\section{Nonlocal renormalisation of the substrate-current slope}

In a saturated n-channel transistor, electrons heated by the lateral field near the drain create electron--hole pairs, and the holes leave as the substrate current. The electron temperature needs a finite distance to adjust to the field, so in a field that rises along the path it lags behind the value that belongs to the local field. We derive the substrate current with this lag included, and from it the slope that measures the field constant of impact ionisation.

\subsection{Conventions and premises}

The state is steady and the transport is one-dimensional. The coordinate $x$ runs from source to drain. Its origin is the point where the electron velocity saturates, and the drain junction lies at $x=x_D$. The channel potential $V(x)$ is measured from the source, with $V(0)=V_{Dsat}$ and $V(x_D)=V_{DS}$. We write
\begin{equation}
F(x)=\frac{dV}{dx}, \qquad \Delta V=V_{DS}-V_{Dsat}>0 .
\end{equation}
Thus $F$ is the magnitude of the lateral field, and the force on an electron is $+qF$, where $q$ is the elementary charge. The drain current $I_D$ and the substrate current $I_{sub}$ are counted as positive. The model consists of four premises.

\begin{enumerate}
\item[P1.] \emph{Electrostatics.} The region $0<x<x_D$ is a layer of thickness $t_s$ and permittivity $\varepsilon_s$, coupled to the gate by a capacitance $C_{ox}$ per unit area. The lateral field is uniform over the depth of the layer, no flux crosses its lower face, and its charge per unit area, $-Q$, is independent of $x$. At $x=0$ the field has the saturation value $F_s$ and $dF/dx=0$.

\item[P2.] \emph{Transport.} The electrons, of density $n$, move at the constant saturation velocity $v_s$. Their mean energy is $\frac32 k_BT_e$ and their energy flux is $\frac52 k_BT_e\,nv_s$; drift kinetic energy and heat conduction are omitted. They lose energy to a lattice at temperature $T_0$ with a constant relaxation time $\tau_w$. They enter at $x=0$ with the temperature they would have in a uniform field $F_s$.

\item[P3.] \emph{Ionisation.} The number $\alpha$ of pairs created per electron and unit length is a function of $T_e$ alone. In a uniform field $F$ it equals $A\exp(-B/F)$, with constants $A$ and $B$.

\item[P4.] \emph{Weak multiplication.} Ionisation is treated to first order, so the electron flux $nv_s$ is constant in the transport equation. Holes do not ionise. Pairs are counted in the high-field region up to the junction, and all their holes reach the substrate contact.
\end{enumerate}

By P4 each element $dx$ contributes $I_D\,\alpha\,dx$ to the substrate current. The quantity to be calculated is therefore the yield
\begin{equation}
\eta\equiv\frac{I_{sub}}{I_D}=\int\alpha\,dx ,
\label{eq:yield}
\end{equation}
and P4 requires $\eta\ll1$.

\subsection{The field near the drain}

Apply Gauss's law to a slice of the layer of length $dx$ and unit width. The outward displacement flux through its two side faces is $-\varepsilon_st_s(d^2V/dx^2)\,dx$. The outward flux through its upper face is $-C_{ox}(V_G'-V)\,dx$, where $V_G'$ is the gate voltage less a constant offset. The sum equals the enclosed charge $-Q\,dx$, so that
\begin{equation}
\varepsilon_st_s\frac{d^2V}{dx^2}+C_{ox}(V_G'-V)=Q .
\end{equation}
At $x=0$ the second derivative vanishes by P1, which fixes $Q=C_{ox}(V_G'-V_{Dsat})$. Eliminating $Q$ gives
\begin{equation}
l^2\frac{d^2V}{dx^2}=V-V_{Dsat}, \qquad l^2=\frac{\varepsilon_st_s}{C_{ox}} .
\end{equation}
The solution with $V(0)=V_{Dsat}$ and $F(0)=F_s$ is
\begin{equation}
V-V_{Dsat}=lF_s\sinh\frac{x}{l}, \qquad F=F_s\cosh\frac{x}{l} .
\label{eq:cosh}
\end{equation}
With the abbreviation $V_0=lF_s$, the condition $V(x_D)=V_{DS}$ determines the length of the region and the field at its end:
\begin{equation}
x_D=l\,\operatorname{arsinh}\frac{\Delta V}{V_0}, \qquad
F(x_D)=\frac{\sqrt{\Delta V^2+V_0^2}}{l} .
\label{eq:end}
\end{equation}

For $\Delta V\gg V_0$ the growing exponential in the hyperbolic cosine dominates near the junction, and $F(x_D)$ approaches $\Delta V/l$. We therefore first treat the \emph{exponential field}
\begin{equation}
F(x)=F_m\exp\frac{x-x_D}{l}, \qquad F_m=\frac{\Delta V}{l}, \qquad -\infty<x\le x_D .
\label{eq:exp}
\end{equation}
Its amplitude is chosen so that its integral over $x$ equals $\Delta V$. The full profile \eqref{eq:cosh} is taken up again afterwards, to bound the error that this replacement makes in the exponent.

\subsection{Energy balance and the effective field}

The divergence of the energy flux equals the power delivered by the field minus the power lost to the lattice. With the expressions of P2,
\begin{equation}
\frac{d}{dx}\left(\frac52 k_BT_e\,nv_s\right)
=qnv_sF-\frac32\,nk_B\frac{T_e-T_0}{\tau_w} .
\end{equation}
The flux $nv_s$ is constant by P4 and can be taken out of the derivative. Multiplication by $2\tau_w/(3nk_B)$ then gives
\begin{equation}
L_e\frac{dT_e}{dx}+(T_e-T_0)=\frac{2qL_e}{5k_B}\,F,
\qquad L_e=\frac53\,v_s\tau_w .
\label{eq:balance}
\end{equation}
This equation defines the energy relaxation length $L_e$. Its factor $5/3$ is the ratio of the energy transported per electron to the energy stored per electron.

In a uniform region the derivative vanishes and $T_e-T_0=2qL_eF/(5k_B)$. The relation is one-to-one, so to every temperature we can assign the uniform field that would sustain it. This is the effective field
\begin{equation}
F_{\mathrm{eff}}(x)=\frac{5k_B}{2qL_e}\,\bigl[T_e(x)-T_0\bigr] .
\label{eq:def}
\end{equation}
By P3, electrons at the same temperature ionise at the same rate, whether or not the field around them is uniform. The ionisation coefficient at $x$ is therefore that of the uniform field $F_{\mathrm{eff}}(x)$:
\begin{equation}
\alpha(x)=A\exp\left[-\frac{B}{F_{\mathrm{eff}}(x)}\right] .
\label{eq:alpha}
\end{equation}

Substituting the definition \eqref{eq:def} into \eqref{eq:balance} removes the temperature and leaves
\begin{equation}
L_e\frac{dF_{\mathrm{eff}}}{dx}+F_{\mathrm{eff}}=F .
\label{eq:relax}
\end{equation}
We call the \emph{local model} the one obtained by dropping the derivative, so that $F_{\mathrm{eff}}=F$. In the formulas for the current this amounts to setting $L_e=0$ at fixed $A$ and $B$.

Multiplied by $e^{x/L_e}/L_e$, the left side of \eqref{eq:relax} becomes the derivative of $e^{x/L_e}F_{\mathrm{eff}}$. Integration from a starting point $x_0$ yields
\begin{equation}
F_{\mathrm{eff}}(x)=F_{\mathrm{eff}}(x_0)\,e^{-(x-x_0)/L_e}
+\frac{1}{L_e}\int_{x_0}^{x}F(x')\,e^{-(x-x')/L_e}\,dx' .
\label{eq:memory}
\end{equation}
The first term is the fading memory of the initial temperature. The second weights the field that the electrons have already crossed, with a weight that decays over the distance $L_e$.

\subsection{Response to the exponential field}

Insert the field \eqref{eq:exp} into \eqref{eq:memory} and let $x_0\to-\infty$ with the initial temperature bounded. The first term vanishes. In the second, put $s=x-x'$ and use $F(x-s)=F(x)\,e^{-s/l}$:
\begin{equation}
F_{\mathrm{eff}}(x)=\frac{F(x)}{L_e}\int_0^\infty
\exp\left[-s\left(\frac1l+\frac1{L_e}\right)\right]ds
=\frac{F(x)}{1+L_e/l} .
\label{eq:reduced}
\end{equation}
The effective field is thus an exponential with the same length $l$ as the true field, reduced at every point by the same factor. Its largest value, reached at the junction, and the corresponding temperature are
\begin{equation}
F_{\mathrm{eff}}(x_D)=\frac{\Delta V}{l+L_e}, \qquad
k_B\bigl[T_e(x_D)-T_0\bigr]=\frac25\,q\,\Delta V\,\frac{L_e}{l+L_e} .
\label{eq:peak}
\end{equation}
If $l$ is reduced at fixed $\Delta V$, the peak field $\Delta V/l$ grows without bound, whereas the peak effective field stays below $\Delta V/L_e$.

The exponent of the ionisation coefficient \eqref{eq:alpha} at the junction is $b_0=B/F_m=Bl/\Delta V$ in the local model. With the lag it becomes
\begin{equation}
b=\frac{B}{F_{\mathrm{eff}}(x_D)}=\frac{B\,(l+L_e)}{V_{DS}-V_{Dsat}} .
\label{eq:b}
\end{equation}

\subsection{The substrate current}

To evaluate the yield \eqref{eq:yield}, take the exponent itself as the variable of integration:
\begin{equation}
u=\frac{B}{F_{\mathrm{eff}}(x)}=b\,e^{(x_D-x)/l}, \qquad dx=-l\,\frac{du}{u} .
\end{equation}
As $x$ runs from $-\infty$ to $x_D$, the variable $u$ falls from $\infty$ to $b$. Hence
\begin{equation}
\eta=Al\int_b^\infty\frac{e^{-u}}{u}\,du=Al\,\mathrm{E}_1(b),
\label{eq:E1}
\end{equation}
where $\mathrm{E}_1$ is the exponential integral. The shift $u=b+s$ separates its exponential factor:
\begin{equation}
\mathrm{E}_1(b)=\frac{e^{-b}}{b}\,g(b), \qquad
g(b)=\int_0^\infty\frac{e^{-s}}{1+s/b}\,ds .
\label{eq:g}
\end{equation}
For $s>0$ we have $1-s/b<(1+s/b)^{-1}<1$. Integrating these inequalities with the weight $e^{-s}$ gives
\begin{equation}
1-\frac1b<g(b)<1 ,
\label{eq:gbound}
\end{equation}
so $g$ tends to unity for large $b$. Equations \eqref{eq:b}, \eqref{eq:E1} and \eqref{eq:g} combine into
\begin{equation}
\frac{I_{sub}}{I_D}=\frac{A}{B}\,\frac{l}{l+L_e}\,\Delta V\,g(b)\,
\exp\left[-\frac{B\,(l+L_e)}{\Delta V}\right] .
\label{eq:current}
\end{equation}

In this expression $B$ and $L_e$ occur together, in the combination $B(l+L_e)$. We can therefore write it as
\begin{equation}
\frac{I_{sub}}{I_D}=\frac{A}{B_{\mathrm{app}}}\,\Delta V\,
g\!\left(\frac{B_{\mathrm{app}}l}{\Delta V}\right)
\exp\left(-\frac{B_{\mathrm{app}}l}{\Delta V}\right),
\qquad
B_{\mathrm{app}}=B\left(1+\frac{L_e}{l}\right).
\label{eq:main}
\end{equation}
This is the main result. The current has the form given by the local model, with $B$ replaced by the apparent constant $B_{\mathrm{app}}$ in the exponent and in the prefactor. The replacement needs no expansion in $1/b$, because by \eqref{eq:reduced} the equality $B/F_{\mathrm{eff}}(x)=B_{\mathrm{app}}/F(x)$ holds at every point of the exponential field.

The size of the effect on the current follows from \eqref{eq:g}. The function $e^b\mathrm{E}_1(b)=\int_0^\infty e^{-s}(b+s)^{-1}ds$ decreases with $b$, and $b-b_0=BL_e/\Delta V$. The yield $\eta_{\mathrm{loc}}$ of the local model therefore exceeds $\eta$ by the factor
\begin{equation}
\frac{\eta_{\mathrm{loc}}}{\eta}=\frac{\mathrm{E}_1(b_0)}{\mathrm{E}_1(b)}
>\exp\frac{BL_e}{\Delta V} .
\label{eq:factor}
\end{equation}

\subsection{The slope}

Define the substrate-current slope, a voltage, by
\begin{equation}
S=-\frac{d\,\ln(\eta/\Delta V)}{d\,(1/\Delta V)} ,
\label{eq:Sdef}
\end{equation}
with $l$, $L_e$, $F_s$, $A$ and $B$ held fixed. The unit in which $\Delta V$ is expressed adds a constant to the logarithm and drops out. By \eqref{eq:current}, $\ln(\eta/\Delta V)$ equals $-b+\ln g(b)$ plus a constant, and $b$ is proportional to $1/\Delta V$. Consequently
\begin{equation}
S=B\,(l+L_e)\,\sigma(b), \qquad
\sigma(b)=1-\frac{g'(b)}{g(b)}=\frac{1}{g(b)}-\frac1b .
\label{eq:S}
\end{equation}
The last form uses $g'=g/b+g-1$, which follows from differentiating $g=b\,e^b\mathrm{E}_1(b)$.

To bound $\sigma$, differentiate \eqref{eq:g} under the integral sign. This gives $g'=\int_0^\infty s\,e^{-s}(b+s)^{-2}ds$, which lies between $0$ and $1/b^2$. Together with \eqref{eq:gbound} it implies, for $b>1$,
\begin{equation}
0<1-\sigma(b)<\frac{1}{b\,(b-1)} .
\label{eq:sigmabound}
\end{equation}
For large $b$, a plot of $\ln[I_{sub}/(I_D\Delta V)]$ against $1/\Delta V$ thus approaches a straight line of slope $-B(l+L_e)$. The local model assigns the slope $-Bl$ to the same line. Dividing $S$ by the electrostatic length $l$ therefore returns, in this limit, $B_{\mathrm{app}}$ in place of $B$.

It follows that the slope of a single transistor cannot separate $B$ from $L_e$. For a family of transistors with common $B$ and $L_e$ but different known $l$, the limiting slope is a linear function of $l$. Its gradient is $B$, and it extrapolates to zero at $l=-L_e$.

\subsection{Cooling beyond the junction}

The electrons reach the junction hot, so we check whether the slope depends on ending the integral there. Suppose that $F=0$ for $x>x_D$, that P2 and P3 continue to hold with the same $L_e$, and that the holes created there are collected too. Equation \eqref{eq:relax} then gives
\begin{equation}
F_{\mathrm{eff}}(x)=\frac{\Delta V}{l+L_e}\,e^{-(x-x_D)/L_e}, \qquad x>x_D .
\end{equation}
The substitution $u=b\,e^{(x-x_D)/L_e}$, with $dx=L_e\,du/u$, shows that this tail adds $AL_e\mathrm{E}_1(b)$ to the yield. The total is
\begin{equation}
\eta_{\mathrm{tot}}=A\,(l+L_e)\,\mathrm{E}_1(b)
=\frac{A}{B}\,\Delta V\,g(b)\,e^{-b} .
\end{equation}
The tail multiplies the yield by $1+L_e/l$, a factor independent of $\Delta V$. It leaves the exponent \eqref{eq:b} and the slope \eqref{eq:S} unchanged. In what follows the integral again ends at the junction.

\subsection{The finite field at the saturation point}

Return to the full profile \eqref{eq:cosh}, and take $L_e<l$. Guided by \eqref{eq:peak}, write
\begin{equation}
F_{\mathrm{eff}}(x)=\frac{lF_s\sinh(x/l)}{l+L_e}+R(x) .
\label{eq:split}
\end{equation}
Insertion into \eqref{eq:relax}, with $\cosh y-\sinh y=e^{-y}$, gives an equation for the remainder:
\begin{equation}
L_e\frac{dR}{dx}+R=\frac{lF_s}{l+L_e}\,e^{-x/l}, \qquad R(0)=F_s .
\end{equation}
The initial value is the entry condition of P2. A particular solution is $F_sl^2e^{-x/l}/(l^2-L_e^2)$. Adding the multiple of $e^{-x/L_e}$ that meets the initial value, we obtain
\begin{equation}
R(x)=F_s\,\frac{l^2e^{-x/l}-L_e^2\,e^{-x/L_e}}{l^2-L_e^2} .
\label{eq:R}
\end{equation}

At the junction the first term of \eqref{eq:split} equals $\Delta V/(l+L_e)$, the value found for the exponential field. The exponent there is accordingly
\begin{equation}
\frac{B}{F_{\mathrm{eff}}(x_D)}=\frac{b}{1+\rho}, \qquad
\rho=\frac{(l+L_e)\,R(x_D)}{\Delta V} .
\label{eq:rho}
\end{equation}
For $L_e<l$ the second term in the numerator of \eqref{eq:R} is smaller than the first, so $R$ is positive and less than the particular solution. Moreover $e^{x_D/l}>2\sinh(x_D/l)=2\Delta V/V_0$. These two facts give
\begin{equation}
0<\rho<\frac{l}{2\,(l-L_e)}\left(\frac{V_0}{\Delta V}\right)^2 .
\label{eq:rhobound}
\end{equation}
The relative correction to the exponent \eqref{eq:b} thus vanishes at least as fast as $(V_0/\Delta V)^2$.

The yield for the full profile is the integral of \eqref{eq:alpha} from $0$ to $x_D$, with $F_{\mathrm{eff}}$ from \eqref{eq:split} and \eqref{eq:R}. The integrand does not contain $\Delta V$, which enters through the upper limit. Since $d(\Delta V)/dx_D=F(x_D)$, we have $d\eta/d(\Delta V)=\alpha(x_D)/F(x_D)$, and the definition \eqref{eq:Sdef} becomes
\begin{equation}
S=\frac{\Delta V^2\,\alpha(x_D)}{\eta\,F(x_D)}-\Delta V .
\label{eq:Sfull}
\end{equation}

The range of validity can now be stated. Equation \eqref{eq:main} rests on P1--P4 and on the exponential field. Its exponent carries over to the full profile when $\rho\ll1$, and the identification of $S$ with $B_{\mathrm{app}}l$ requires in addition $b\gg1$. The high-field region must also fit into the channel of length $L$, so that $x_D<L$.

\subsection{Numerical illustration}

Consider a model n-channel transistor with $L=1\,\mu$m and $l=150$~nm, biased at $V_{DS}=5$~V with $V_{Dsat}=2$~V. We assume the parameters $v_s=100$~nm/ps, $\tau_w=0.3$~ps, $F_s=40$~kV/cm, $A=100\,\mu\mathrm{m}^{-1}$ and $B=1.2$~MV/cm. All the results below belong to this model.

The voltages that set the field are $\Delta V=3$~V and $V_0=0.600$~V. By \eqref{eq:end} the high-field region has the length $x_D=347$~nm, which is less than $L$. Equation \eqref{eq:balance} gives $L_e=50$~nm, which is less than $l$, and \eqref{eq:main} gives
\begin{equation}
1+\frac{L_e}{l}=1.33, \qquad B_{\mathrm{app}}=1.60\ \mathrm{MV/cm} .
\end{equation}
The limiting slope rises from $Bl=18$~V to $B(l+L_e)=24$~V.

In the exponential field the peak value is $F_m=200$~kV/cm, but the effective field reaches $150$~kV/cm. The heating $k_B(T_e-T_0)$ at the junction is $0.300$~eV, against $0.400$~eV in a uniform field $F_m$. For the full profile, \eqref{eq:rho} gives $\rho=0.0297$, below the bound $0.0300$ of \eqref{eq:rhobound}.

In the table, the rows for the exponential field follow from \eqref{eq:E1} and \eqref{eq:S}. The rows for the full profile follow from numerical integration of \eqref{eq:yield} and from \eqref{eq:Sfull}.

\begin{center}
\begin{tabular}{llccc}
\hline
Field & Ionisation & $B/F_{\mathrm{eff}}(x_D)$ & $I_{sub}/I_D$ (\%) & $S$ (V) \\
\hline
exponential & local & 6 & 0.540 & 17.7 \\
exponential & nonlocal & 8 & 0.0565 & 23.7 \\
full profile & local & 5.88 & 0.634 & 16.4 \\
full profile & nonlocal & 7.77 & 0.0768 & 21.3 \\
\hline
\end{tabular}
\end{center}

All four yields are below one percent, in keeping with P4. In the exponential field the lag lowers the substrate current by a factor of $9.56$, which exceeds the lower bound $7.39$ of \eqref{eq:factor}. It raises the slope by a factor of $1.344$; this differs from $1+L_e/l=1.333$ because $\sigma(b)=0.988$ and $\sigma(b_0)=0.981$ are unequal. The finite field at the saturation point lowers both slopes, and their ratio becomes $1.30$. For the full profile, the renormalisation of the slope thus lies $2.6$ percent below the factor $1+L_e/l$.

The inverse voltage $1/\Delta V$ is varied in the figure, which shows $I_{sub}/(I_D\Delta V)$ on a logarithmic scale for the four cases of the table, with $l=150$~nm, $L_e=50$~nm, $F_s$, $A$ and $B$ held fixed. For the exponential field the curves are nearly straight, and the lag both lowers the line and steepens it, from $S$ close to $Bl=18$~V to $S$ close to $B(l+L_e)=24$~V. The curves for the full profile lie higher and are somewhat flatter, and they approach those for the exponential field toward the left, where $V_0/\Delta V$ is smallest.

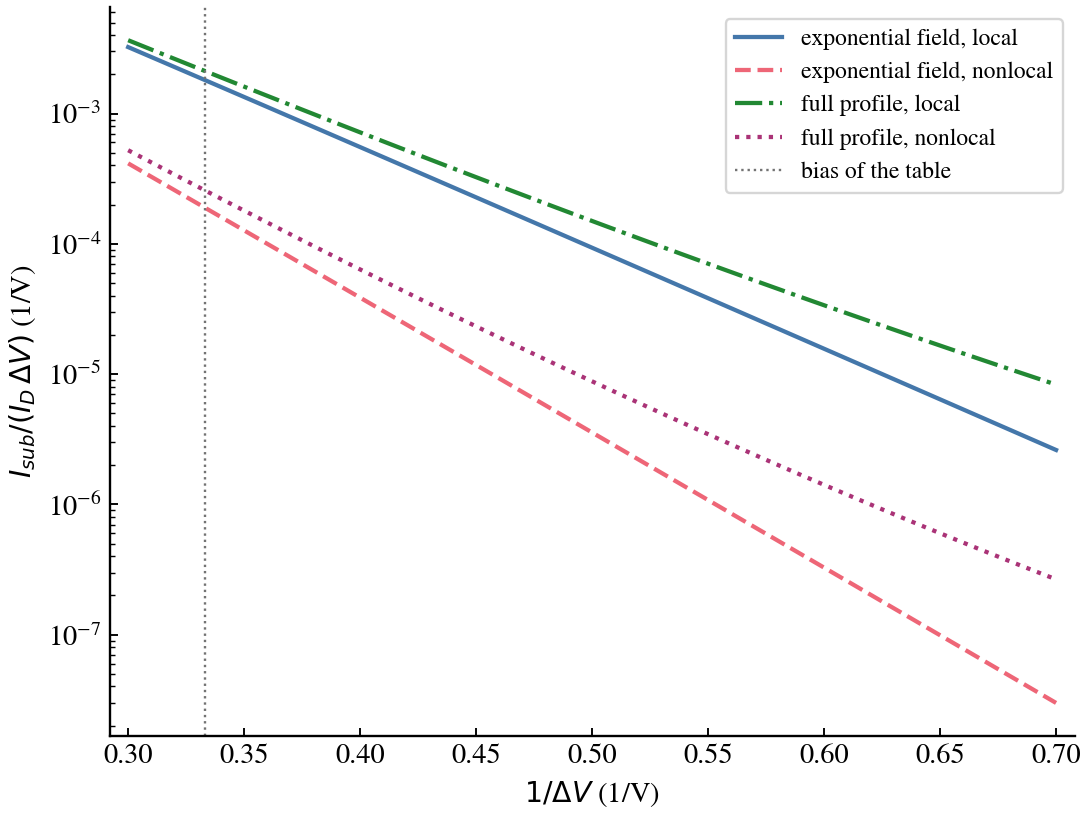

